A silicon film grown from energetic silicon ions is put under compression by the defects they leave behind. Each ion also heats a small region for a moment, and a defect atom that jumps in this thermal spike is taken to heal. The curves come from a model with round parameters for silicon. They show what doubling the ion energy does to the compression at three values of $R/j$, the number of atoms built into the film per energetic ion.

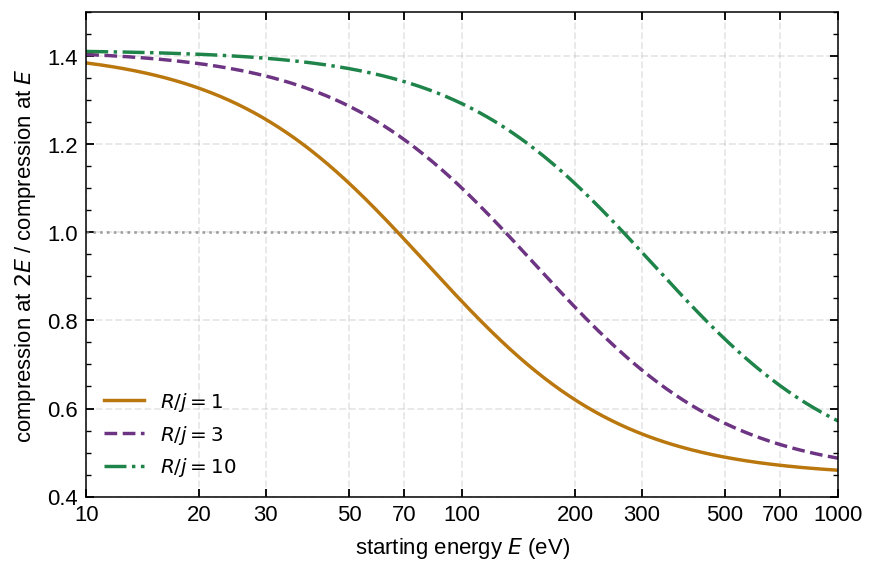

**Exercise**

In the model,

$$\text{compression}\;\propto\;\frac{\sqrt E}{R/j+n(E)},\qquad n\propto E^{5/3}.$$

The numerator counts defects made per ion. The quantity $n$, which is not plotted, is the average number of atomic jumps in one ion's spike, and it doesn't depend on $R/j$.

1. Estimate $n$ at 100 eV from the solid orange curve.
2. Repeat this with the green dash-dotted curve. Which of the two curves fixes $n$ more tightly?
3. At $R/j=1$, what share of the defects heals before burial at 100 eV, and what share at 200 eV?

**Solution**

**1.** Doubling $E$ multiplies the numerator by $\sqrt2$ and $n$ by $2^{5/3}\approx3.17$. With $g$ for the plotted ratio,

$$g=\sqrt2\,\frac{R/j+n}{R/j+3.17\,n}
\quad\Longrightarrow\quad
n=\frac{R}{j}\,\frac{\sqrt2-g}{3.17\,g-\sqrt2}.$$

Above 100 eV the orange curve stands at $g\approx0.84$, so

$$n\approx\frac{1.414-0.84}{2.66-1.414}\approx0.46.$$

That is roughly one jump for every two ions.

**2.** The green curve gives $g\approx1.29$ and again $n\approx0.46$. A reading error of 0.01 in $g$ shifts this result by about 0.04, but the orange result by only 0.02. The orange curve is the better gauge. On the green one, burial dominates and $g$ is still close to $\sqrt2$, the value without any jumps. The purple curve should return the same $n$. Since all three curves follow one law, this checks your reading, not the model.

**3.** Healing competes with burial, so the healed share is $n/(R/j+n)$. At 100 eV it is $0.46/1.46\approx0.32$. At 200 eV, $n\approx1.46$ and the share is $1.46/2.46\approx0.59$.

So few jumps per ion can heal so much because a defect lives through many spikes. At $R/j=1$, replacing the mixed surface layer takes as many ions as the layer has atoms, and in that time each atom averages 0.46 jumps.

The two shares also explain the orange reading. Doubling the energy makes 41% more defects, but the surviving share drops from 0.68 to 0.41, and the compression falls.

For a real film, the strength of the healing should be fitted to measured stresses: the model stretches the ideas of temperature and activated jumps to extremely short times.